\section*{Deposition yield of InP from InCl vapour near equilibrium}

Indium phosphide is deposited from indium monochloride by
\begin{equation}
\mathrm{InCl}+\tfrac14\,\mathrm{P_4}+\tfrac12\,\mathrm{H_2}
\rightleftharpoons \mathrm{InP(s)}+\mathrm{HCl}.
\label{eq:reaction}
\end{equation}
The problems below find how much InCl is consumed before a slightly supersaturated vapour reaches equilibrium. The premises are an ideal gas, pure solid InP of unit activity, fixed temperature $T$ and total pressure $P$ during deposition, and no other reaction. An inert carrier gas is present. The initial partial pressures of InCl, P$_4$, H$_2$ and HCl are $a$, $b$, $c$ and $d$, all positive. Logarithms are natural.

\subsection*{Problem 1: The driving force}

Define a log supersaturation $s$ that is positive when the vapour deposits InP, and relate it to the Gibbs energy of reaction.

\textbf{Solution.} Let $K$ be the equilibrium constant of reaction (\ref{eq:reaction}) as written, and $p^\circ$ the standard pressure. The reaction quotient is
\begin{equation}
Q=\frac{d/p^\circ}{(a/p^\circ)\,(b/p^\circ)^{1/4}\,(c/p^\circ)^{1/2}} .
\end{equation}
The Gibbs energy per mole of InP formed is $\Delta G=\Delta G^\circ+RT\ln Q$, and $\Delta G^\circ=-RT\ln K$. Hence
\begin{equation}
s=\ln\frac{K}{Q},\qquad \Delta G=-RT\,s .
\label{eq:s}
\end{equation}
At fixed $T$ and $P$ a spontaneous change lowers the Gibbs energy. The vapour therefore deposits InP if $s>0$, etches it if $s<0$, and is in equilibrium with it if $s=0$.

\subsection*{Problem 2: The mass balance}

A parcel of vapour holds $N$ moles of gas in all, carrier included. It deposits $\xi$ moles of InP. Find the supersaturation that remains.

\textbf{Solution.} Give each gas a stoichiometric number $\nu_i$, negative for reactants: $-1$ for InCl, $-\tfrac14$ for P$_4$, $-\tfrac12$ for H$_2$ and $+1$ for HCl. Their sum is $-\tfrac34$, so the parcel shrinks to $N-\tfrac34\xi$ moles. Express the deposited amount as a pressure,
\begin{equation}
x=\frac{\xi P}{N}=\frac{\xi RT}{V_0},
\label{eq:x}
\end{equation}
where $V_0$ is the initial volume of the parcel. A gas with initial partial pressure $p_i$ then has
\begin{equation}
p_i(x)=\frac{p_i+\nu_i x}{1-3x/(4P)} .
\label{eq:pix}
\end{equation}
The remaining supersaturation is $\sigma(x)=s-\sum_i\nu_i\ln[p_i(x)/p_i]$. Written out, it is
\begin{eqnarray}
\sigma(x)&=&s+\ln\left(1-\frac{x}{a}\right)+\frac14\ln\left(1-\frac{x}{4b}\right)
+\frac12\ln\left(1-\frac{x}{2c}\right)\nonumber\\
&&-\ln\left(1+\frac{x}{d}\right)-\frac34\ln\left(1-\frac{3x}{4P}\right).
\label{eq:sigma}
\end{eqnarray}
Equilibrium is the root $\sigma(x)=0$.

\subsection*{Problem 3: One equilibrium, and the yield near it}

Show that a vapour with $s>0$ has one equilibrium with $x>0$. Then find $x$ to first order in $s$, and its form in dilute vapour.

\textbf{Solution.} Let $n_i$ be the current amounts of the four reacting gases and $N'$ the current total. Differentiating $\sigma=\ln K-\sum_i\nu_i\ln[n_iP/(N'p^\circ)]$ gives
\begin{equation}
\frac{d\sigma}{d\xi}=-\left[\sum_i\frac{\nu_i^2}{n_i}-\frac{(\sum_i\nu_i)^2}{N'}\right].
\label{eq:slope}
\end{equation}
The Cauchy--Schwarz inequality states $(\sum\nu_i)^2\le(\sum\nu_i^2/n_i)(\sum n_i)$. Since the carrier makes $\sum n_i<N'$, the bracket is positive and $\sigma$ falls steadily as InP deposits. It starts at $s>0$ and tends to $-\infty$ as $x$ approaches the smallest of $a$, $4b$ and $2c$, where a reactant runs out. It therefore crosses zero once.

At the start, $n_i=p_iN/P$ and $d\xi/dx=N/P$. Equation (\ref{eq:slope}) becomes
\begin{equation}
\left.\frac{d\sigma}{dx}\right|_{0}=-\left(B-\frac{9}{16P}\right),\qquad
B=\frac1a+\frac1d+\frac1{16b}+\frac1{4c}.
\label{eq:B}
\end{equation}
Each coefficient is a squared stoichiometric number. One factor $\nu_i$ converts the deposited amount $\xi$ into the change in the amount of a gas, and the other weights the logarithm of its partial pressure in $\sigma$.

The slope is nonzero, so to first order $x=s/[B-9/(16P)]$. The same inequality, applied to the initial pressures, bounds the last term:
\begin{equation}
\frac{9}{16P}\le B\,\frac{a+b+c+d}{P}.
\label{eq:bound}
\end{equation}
Call the vapour dilute when $a+b+c+d\ll P$. This condition includes the hydrogen, so the balance of the gas is the inert carrier. The term in $1/P$ then drops out, and by equation (\ref{eq:pix}) $x$ becomes the fall in the partial pressure of InCl. The yield is
\begin{equation}
x_1=\frac{s}{\displaystyle\frac1{p_{\mathrm{InCl}}}+\frac1{p_{\mathrm{HCl}}}
+\frac1{16\,p_{\mathrm{P_4}}}+\frac1{4\,p_{\mathrm{H_2}}}} .
\label{eq:result}
\end{equation}

\subsection*{Problem 4: How small must the supersaturation be?}

Find the next term of the dilute yield and a condition on $s$.

\textbf{Solution.} Drop the term in $P$ from equation (\ref{eq:sigma}) and expand the logarithms to second order:
\begin{equation}
0=s-Bx+\frac{C}{2}x^2+\cdots,\qquad
C=\frac1{d^2}-\frac1{a^2}-\frac1{64b^2}-\frac1{8c^2}.
\end{equation}
Insert $x=s/B+ks^2$. The terms in $s^2$ cancel if $k=C/(2B^3)$, so
\begin{equation}
x_2=\frac{s}{B}\left(1+\frac{C\,s}{2B^2}\right)
\label{eq:second}
\end{equation}
is correct through order $s^2$. The second term is small beside the first when $|C|\,s\ll2B^2$. For $C>0$ it raises the yield above equation (\ref{eq:result}), and for $C<0$ it lowers it.

\subsection*{Problem 5: Supersaturation from undercooling}

A model InP reactor receives vapour that would be in equilibrium with InP at an assumed temperature $T_e=950$ K. The deposition releases an assumed heat $q=-\Delta H^\circ=150$ kJ/mol, taken as independent of temperature. The vapour reaches the substrate unreacted, at a temperature 3 K below $T_e$. Find $s$.

\textbf{Solution.} Cooling at fixed total pressure without reaction leaves the partial pressures, and so $Q$, unchanged. At $T_e$, $\ln K=\ln Q$. The van 't Hoff equation, $d\ln K/dT=-q/(RT^2)$, integrates from $T_e$ to $T$ as
\begin{equation}
s=\frac{q}{R}\left(\frac1T-\frac1{T_e}\right).
\end{equation}
With $T=947$ K this gives $s=0.0602$. The positive sign confirms that cooling drives this heat-releasing reaction towards InP.

\subsection*{Problem 6: The yield of the InP model reactor}

The vapour of Problem 5 has a total pressure of 100000 Pa. It contains 600 Pa of InCl, 200 Pa of P$_4$, 5000 Pa of H$_2$ and 150 Pa of HCl. The balance is nitrogen, treated as inert. Find the InCl consumed, the fraction used and the mass of InP deposited per cubic metre of vapour.

\textbf{Solution.} The four reacting gases make up 5.95\,\% of the total pressure. By equation (\ref{eq:bound}), this is also an upper limit on the ratio of $9/(16P)$ to $B$. The ratio itself is 0.065\,\%. The terms of $B$ are:

\begin{center}
\begin{tabular}{lcc}
\hline
Gas & Term of $B$ & Share of $B$ (\%)\\
\hline
InCl & $1/a$ & 19.2\\
HCl & $1/d$ & 76.7\\
P$_4$ & $1/(16b)$ & 3.59\\
H$_2$ & $1/(4c)$ & 0.575\\
\hline
\end{tabular}
\end{center}

HCl supplies more than half of $B$. In this vapour the build-up of product HCl uses up more of the supersaturation than the loss of all three reactants together.

Equation (\ref{eq:result}) gives
\begin{equation}
x_1=\frac{s}{B}=6.92\ \mathrm{Pa}.
\end{equation}
The second-order formula (\ref{eq:second}) gives 7.03 Pa. The numerical root of the full balance (\ref{eq:sigma}), with the term in $P$ retained, is 7.04 Pa. The first-order yield is thus 1.7\,\% below the full root, and the second-order formula is closer to it.

The first-order yield falls further below the full root as the undercooling $T_e-T$ grows, while the second-order formula stays close to it. The three yields are plotted for $T_e=950$ K and $q=150$ kJ/mol, with the total pressure held at 100000 Pa and the initial partial pressures at 600 Pa of InCl, 200 Pa of P$_4$, 5000 Pa of H$_2$ and 150 Pa of HCl. The vertical line marks the undercooling of Problem 5.

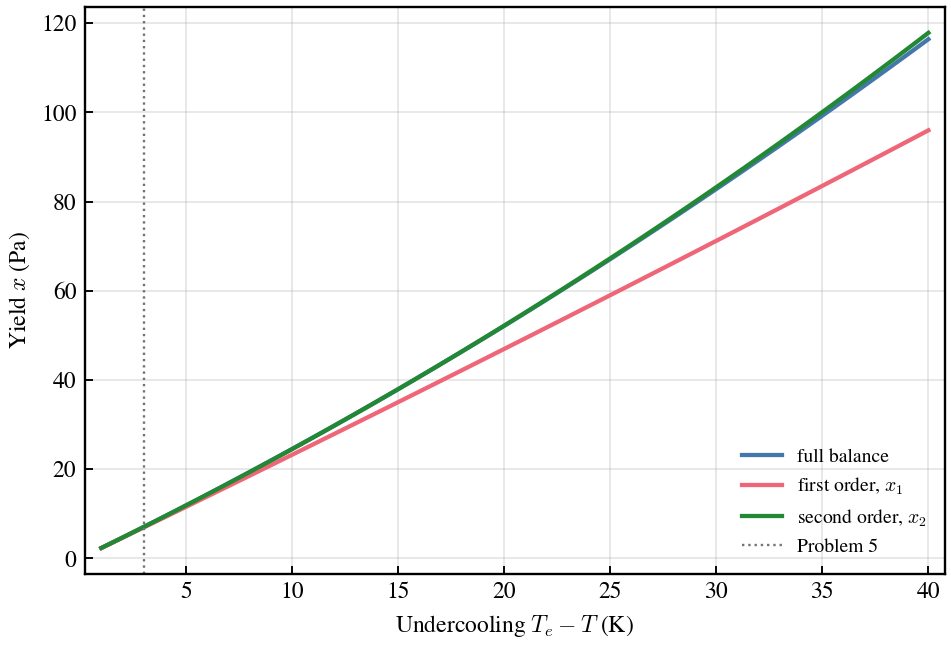

The fraction of InCl used is $x_1/a$, or 1.15\,\%. By equation (\ref{eq:x}), each initial volume $V_0$ deposits $xV_0/(RT)$ moles of InP. With the molar mass $M$ of InP, from atomic masses of 114.818 amu for In and 30.974 amu for P, the deposited mass per volume is
\begin{equation}
\frac{m}{V_0}=\frac{x_1M}{RT}=0.128\ \mathrm{g/m^3},
\end{equation}
where the volume is that of the vapour at $T$ and $P$ before deposition. These yields belong to the model reactor, because they rest on the assumed $T_e$ and $q$.